# Upper temperature of an inhibitor set by desorption between zones: solution key

## Data and premises

In spatial atomic layer deposition a substrate leaves the inhibitor zone with its non-growth surface covered. It reaches the next zone after an exposure-free interval $t$ of 50 ms. The solution rests on four premises.

1. The coverage $\theta$, the fraction of blocking sites that hold an inhibitor molecule, equals 1 at the start of the interval.
2. Desorption is of first order, with rate constant $k=\nu\exp(-E/k_BT)$. The energy $E>0$ and the prefactor $\nu>0$ are the same for all sites and independent of temperature and coverage.
3. The absolute temperature $T$ is constant during the interval.
4. The purge removes every desorbed molecule, so that none readsorbs, and there is no other loss channel.

The lost fraction is $F=1-\theta$, and the requirement is $F\le f$ with a tolerance $0<f<1$. The inhibitor is a model system with an assumed energy $E$ of 1.2 eV, an assumed prefactor $\nu$ of 1 × 10¹³ s$^{-1}$ and an assumed tolerance $f$ of 0.01. All numerical results belong to this model. Logarithms are natural, and $k_B$ is the Boltzmann constant.

## Question 1. The bound and its condition

The premises give $d\theta/dt=-k\theta$ with constant $k$, so $\theta=e^{-kt}$. The lost fraction is

$$F=1-e^{-y},\qquad y=kt=\nu t\,e^{-\varepsilon},\qquad \varepsilon=\frac{E}{k_BT}. \tag{1}$$

Since $F$ increases with $y$, the requirement is equivalent to $y\le g$, where $g=-\ln(1-f)>0$. Taking logarithms turns it into

$$\varepsilon\ge L,\qquad L=\ln A,\qquad A=\frac{\nu t}{g}. \tag{2}$$

If $A\le1$, then $L\le0<\varepsilon$, and every temperature meets the requirement. If $A>1$, then $L$ is positive and the inequality can be solved for $T$:

$$\boxed{T\le T_*=\frac{E}{k_B\ln\!\left[\dfrac{\nu t}{-\ln(1-f)}\right]}} \tag{3}$$

**Values.** Here $\nu t$ is 5.00 × 10¹¹ and $g$ is 0.01005, so $A$ is 4.97 × 10¹³, which exceeds one. The logarithm $L$ is 31.54, and $T_*$ is 441.5 K.

## Question 2. Dimensional analysis and sensitivities

The five quantities $E$, $k_BT$, $\nu$, $t$ and $F$ contain two independent dimensions, energy and time. The Buckingham theorem therefore leaves three dimensionless groups, which can be chosen as $\varepsilon$, $\nu t$ and $F$. Setting $F=f$ and solving for the temperature gives the form

$$\frac{k_BT_*}{E}=\Phi(\nu t,f).$$

Two consequences follow without solving the rate equation. The bound is proportional to $E$ at fixed $\nu$, $t$ and $f$, and multiplying $\nu$ by a factor has the same effect as multiplying $t$ by that factor. Equation (3) adds that the two arguments of $\Phi$ merge into one, with $\Phi=1/\ln A$.

Differentiating $\ln T_*=\ln(E/k_B)-\ln L$, with $dg/df=1/(1-f)$, gives

$$\frac{\partial\ln T_*}{\partial\ln E}=1,\qquad \frac{\partial\ln T_*}{\partial\ln t}=\frac{\partial\ln T_*}{\partial\ln\nu}=-\frac1L,\qquad \frac{\partial\ln T_*}{\partial\ln f}=\frac{f}{(1-f)\,gL}. \tag{4}$$

**Values.** The sensitivity to time or prefactor has the magnitude 0.0317, and the sensitivity to the tolerance is 0.0319. A small relative change of $E$ thus moves the bound 31.5 times as far as the same relative change of $t$.

## Question 3. Short and long intervals

By Question 2, each result of this part also describes a change of $\nu$ at fixed $t$.

**Short intervals.** The threshold $A=1$ lies at $t_c=g/\nu$. Put $t=t_c(1+\delta)$ with $0<\delta\ll1$. Then $L=\delta(1-\delta/2+\delta^2/3-\dots)$, and inverting the bracket gives

$$\frac{k_BT_*}{E}=\frac1\delta+\frac12-\frac{\delta}{12}+O(\delta^2). \tag{5}$$

The bound diverges as a simple pole when $t$ falls to $t_c$, and for $t\le t_c$ there is no bound.

**Crossover.** At $t=e\,t_c$ the logarithm equals one, so $k_BT_*=E$ and the time sensitivity in (4) has unit magnitude. For $t_c<t<e\,t_c$ the bound responds more than proportionally to a change of $t$, and for longer intervals less than proportionally. In the model $t_c$ is 1.01 × 10⁻¹⁵ s, so the given interval lies on the long side.

**Finite changes.** Replacing $t$ by $rt$ adds $\ln r$ to $L$. With $x=\ln r/L>-1$,

$$\frac{T_*(rt)}{T_*(t)}=\frac1{1+x}=1-x+x^2-\dots \tag{6}$$

The series converges for $|x|<1$, that is, for $1/A<r<A$. Because $(1-x)(1+x)=1-x^2$, the first-order form lies below the full value by the fraction $x^2$. Because $(1-x+x^2)(1+x)=1+x^3$, the second-order form has the relative error $x^3$.

The bound falls only slowly as the interval grows, and each further decade lowers it by less than the one before. The plot shows (6) and its two expansions against the interval $rt$, with $E$ fixed at 1.2 eV, $\nu$ at 1 × 10¹³ s$^{-1}$ and $f$ at 0.01. The three curves meet at the given interval of 50 ms; the first-order form lies below the full bound on both sides, while the closer second-order form lies below it for shorter intervals and above it for longer ones.

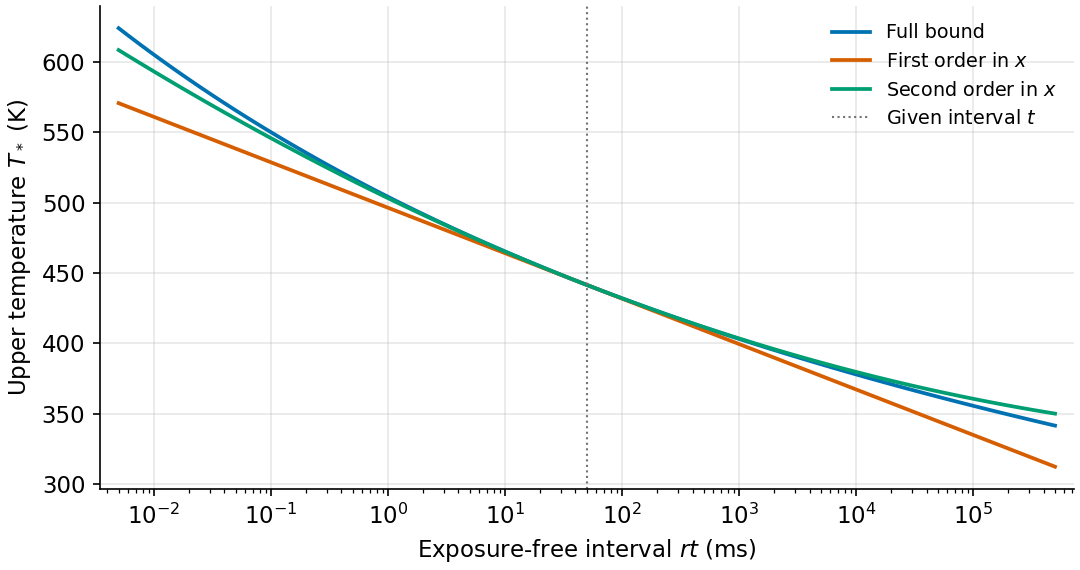

| Interval (ms) | $x$ | Full bound (K) | First order (K) | Second order (K) |
|---|---|---|---|---|
| 0.5 | −0.146 | 517.0 | 506.0 | 515.4 |
| 5 | −0.0730 | 476.3 | 473.8 | 476.1 |
| 50 | 0 | 441.5 | 441.5 | 441.5 |
| 500 | 0.0730 | 411.5 | 409.3 | 411.7 |
| 5000 | 0.146 | 385.3 | 377.1 | 386.5 |

**Long intervals.** At $x=1$ the bound is halved, which takes the interval $At$, here 2.49 × 10¹² s. For $x\gg1$ the ratio in (6) becomes $1/x-1/x^2+\dots$, so

$$T_*(rt)=\frac{E}{k_B\ln r}\left(1-\frac{L}{\ln r}+\dots\right).$$

The bound tends to zero as the inverse logarithm of the interval.

**Compensation.** The bound is unchanged if $E$ is multiplied by $1+x$ when $t$ is multiplied by $r$. The required increase is $\Delta E=k_BT_*\ln r$, which is 87.6 meV for a tenfold interval.

## Question 4. Strict and loose tolerances

Take $\nu t>1$ and write $\Lambda=\ln(\nu t)$, so that $L=\Lambda-\ln g$.

**Small tolerance.** The series $g=f(1+f/2+f^2/3+\dots)$ gives $\ln g=\ln f+f/2+5f^2/24+\dots$. With $L_0=\ln(\nu t/f)$ this yields

$$T_*=T_{\rm lin}\left[1+\frac{f}{2L_0}+O(f^2)\right],\qquad T_{\rm lin}=\frac{E}{k_BL_0}. \tag{7}$$

Since $g>f$, we have $L<L_0$ and hence $T_{\rm lin}<T_*$. The simpler condition $T\le T_{\rm lin}$ is therefore sufficient.

| $f$ | $T_*$ (K) | $T_{\rm lin}$ (K) | With the correction in (7) (K) |
|---|---|---|---|
| 0.0001 | 385.23 | 385.23 | 385.23 |
| 0.01 | 441.54 | 441.47 | 441.54 |
| 0.1 | 477.09 | 476.24 | 477.05 |
| 0.9 | 533.46 | 514.93 | 523.50 |

**Central crossover.** The term $\ln g$ changes sign at $f=1-1/e$, where the interval equals the mean residence time $1/k$. The bound there is $T_e=E/(k_B\Lambda)$, which is 516.9 K. About this point,

$$T_*=\frac{T_e}{1-\ln g/\Lambda}=T_e\left[1+\frac{\ln g}{\Lambda}+\frac{(\ln g)^2}{\Lambda^2}+\dots\right], \tag{8}$$

and the series converges for $1/(\nu t)<g<\nu t$.

**Loose tolerance.** As $f$ approaches one, the leading correction in (8) is the double logarithm $\ln\ln[1/(1-f)]$ divided by $\Lambda$. The upper end $g=\nu t$, where $1-f=e^{-\nu t}$, is the threshold $A=1$. Near it the pole (5) applies with $\delta=A-1$.

**Very strict tolerance.** At the lower end $g=1/(\nu t)$ the two terms of $L$ are equal and $T_*=T_e/2$. This crossover lies at $f_\times=1-e^{-1/(\nu t)}$, here 2.00 × 10⁻¹². For $\ln(1/f)\gg\Lambda$, expanding $1/L_0$ gives

$$T_*\simeq\frac{E}{k_B\ln(1/f)}\left[1-\frac{\Lambda}{\ln(1/f)}+\dots\right].$$

The assumed tolerance lies between $f_\times$ and $1-1/e$. The term $\Lambda$ supplies 85.4 percent of $L$, and the tolerance supplies the rest.

## Question 5. Low and high temperature, large and small energy

Equation (1) contains $E$ and $T$ through their ratio. Large $E$ is therefore the same regime as low $T$, and small $E$ the same as high $T$.

**Cold regime.** For $y\ll1$,

$$F=\nu t\,e^{-\varepsilon}\left(1-\frac y2+\dots\right).$$

The loss is linear in time and of Arrhenius form. The correction $-y/2$ accounts for the depletion of the layer during the interval.

**Hot regime.** The crossover $y=1$ lies at $T=T_e$, and above it the surviving fraction $e^{-y}$ is less than $1/e$. For $\varepsilon\ll1$,

$$\ln\theta=-\nu t\,(1-\varepsilon+\dots).$$

The loss thus rises towards $1-e^{-\nu t}$ as $T\to\infty$. This limit is at most $f$ when $A\le1$, which recovers the case without a bound in Question 1.

**Near the bound.** Equations (1) to (3) give $\ln(y/g)=L(1-T_*/T)$. Define the temperature scale $w=T_*/L=k_BT_*^2/E$ and the reduced excess $u=(T-T_*)/w$. Then

$$\ln\frac yg=\frac{u}{1+u/L}=u-\frac{u^2}{L}+\dots \tag{9}$$

To leading order $y$ grows by a factor $e$ for each step $w$, here 14.0 K. The quadratic term reaches unit magnitude at $|u|=\sqrt L$, a distance of 78.6 K from the bound. Setting the unexpanded form of (9) equal to $\ln2$ shows that $y$ doubles after a rise of $T_*\ln2/(L-\ln2)$, which is 9.92 K.

**Width of the transition.** Let two lost fractions $f_1<f_2$ have the values $g_1$ and $g_2$. Subtracting the two series (8) gives the temperature difference between them:

$$\Delta T=\frac{T_e}{\Lambda}\ln\frac{g_2}{g_1}\left[1+\frac{\ln(g_1g_2)}{\Lambda}+\dots\right].$$

Between lost fractions of 0.1 and 0.9 the leading term is 59.2 K and the corrected value is 56.1 K. Equation (3) gives 56.4 K. The relative width $\Delta T/T_e$ shrinks as $1/\Lambda$ for large $\nu t$.

## Question 6. Repeated intervals with partial refill

Let the substrate start fully covered and pass through $n$ equal intervals, with desorption confined to those intervals. Between two intervals an inhibitor zone refills a fraction $q$ of the vacant sites, with $0\le q\le1$. Take $A>1$, and let $v_n$ be the vacant fraction at the end of interval $n$, with $v_0=0$.

The refill leaves the vacant fraction $(1-q)v_n$, and the next interval multiplies the coverage by $e^{-y}$. Hence

$$v_{n+1}=1-e^{-y}+\rho\,v_n,\qquad \rho=(1-q)e^{-y}.$$

Summing the geometric series gives

$$v_n=v_\infty(1-\rho^n),\qquad v_\infty=\frac{1-e^{-y}}{1-(1-q)e^{-y}}. \tag{10}$$

**No refill.** For $q=0$, equation (10) reduces to $v_n=1-e^{-ny}$. The requirement $v_n\le f$ becomes $y\le g/n$, so the bound is $T_{\rm run}=E/[k_B(L+\ln n)]$.

**Steady state.** For $q>0$, solving $v_\infty\le f$ for $y$ gives

$$y\le g_q=\ln\!\left(1+\frac{qf}{1-f}\right),\qquad T_{\rm ss}=\frac{E}{k_B\ln(\nu t/g_q)}. \tag{11}$$

For nearly complete refill, $g_q=g-f(1-q)+\dots$, so (3) returns at $q=1$. For weak refill,

$$g_q=\frac{qf}{1-f}\left[1-\frac{qf}{2(1-f)}+\dots\right],$$

and $T_{\rm ss}$ tends to zero as the inverse logarithm of $1/q$.

**Crossover.** The fraction $v_n$ does not increase with $q$ and does not exceed $v_\infty$. Each of the two bounds is therefore sufficient for a finite run, and the higher one may be used. They coincide at

$$n_\times=\frac{g}{g_q}=\frac1q\left[1-\frac{(1-q)f}{2}+O(f^2)\right].$$

For $n<n_\times$ the higher bound is $T_{\rm run}$, and for $n>n_\times$ it is $T_{\rm ss}$.

**Values.** With an assumed refill fraction $q$ of 0.1, the crossover $n_\times$ is 9.95. For a run of 500 intervals $T_{\rm run}$ is 368.9 K, while $T_{\rm ss}$ is higher, at 411.6 K.

## Question 7. Operation at a prescribed temperature

Take a process temperature $T_p$ of 470 K and complete refill. Let the substrate cross an exposure-free gap of assumed length $d$ of 25 mm at constant speed $U=d/t$, which is 0.500 m/s for the given interval.

The temperature $T_p$ exceeds $T_*$ by 28.5 K. The rate constant is 1.36 s$^{-1}$, and (1) gives a lost fraction of 0.0656, above the tolerance. Solving (2) for one parameter at a time gives the limits that restore the requirement:

$$t\le\frac g\nu\,e^{E/k_BT_p},\qquad U\ge\frac{\nu d}{g}\,e^{-E/k_BT_p},\qquad E\ge k_BT_pL.$$

**Answer.** Under premises 1 to 4, the model inhibitor meets the tolerance over the 50 ms interval up to 441.5 K. Operation at 470 K is possible, with the other parameters unchanged, with either an interval of at most 7.41 ms, corresponding to a speed of at least 3.37 m/s, or a desorption energy of at least 1.277 eV at the original interval.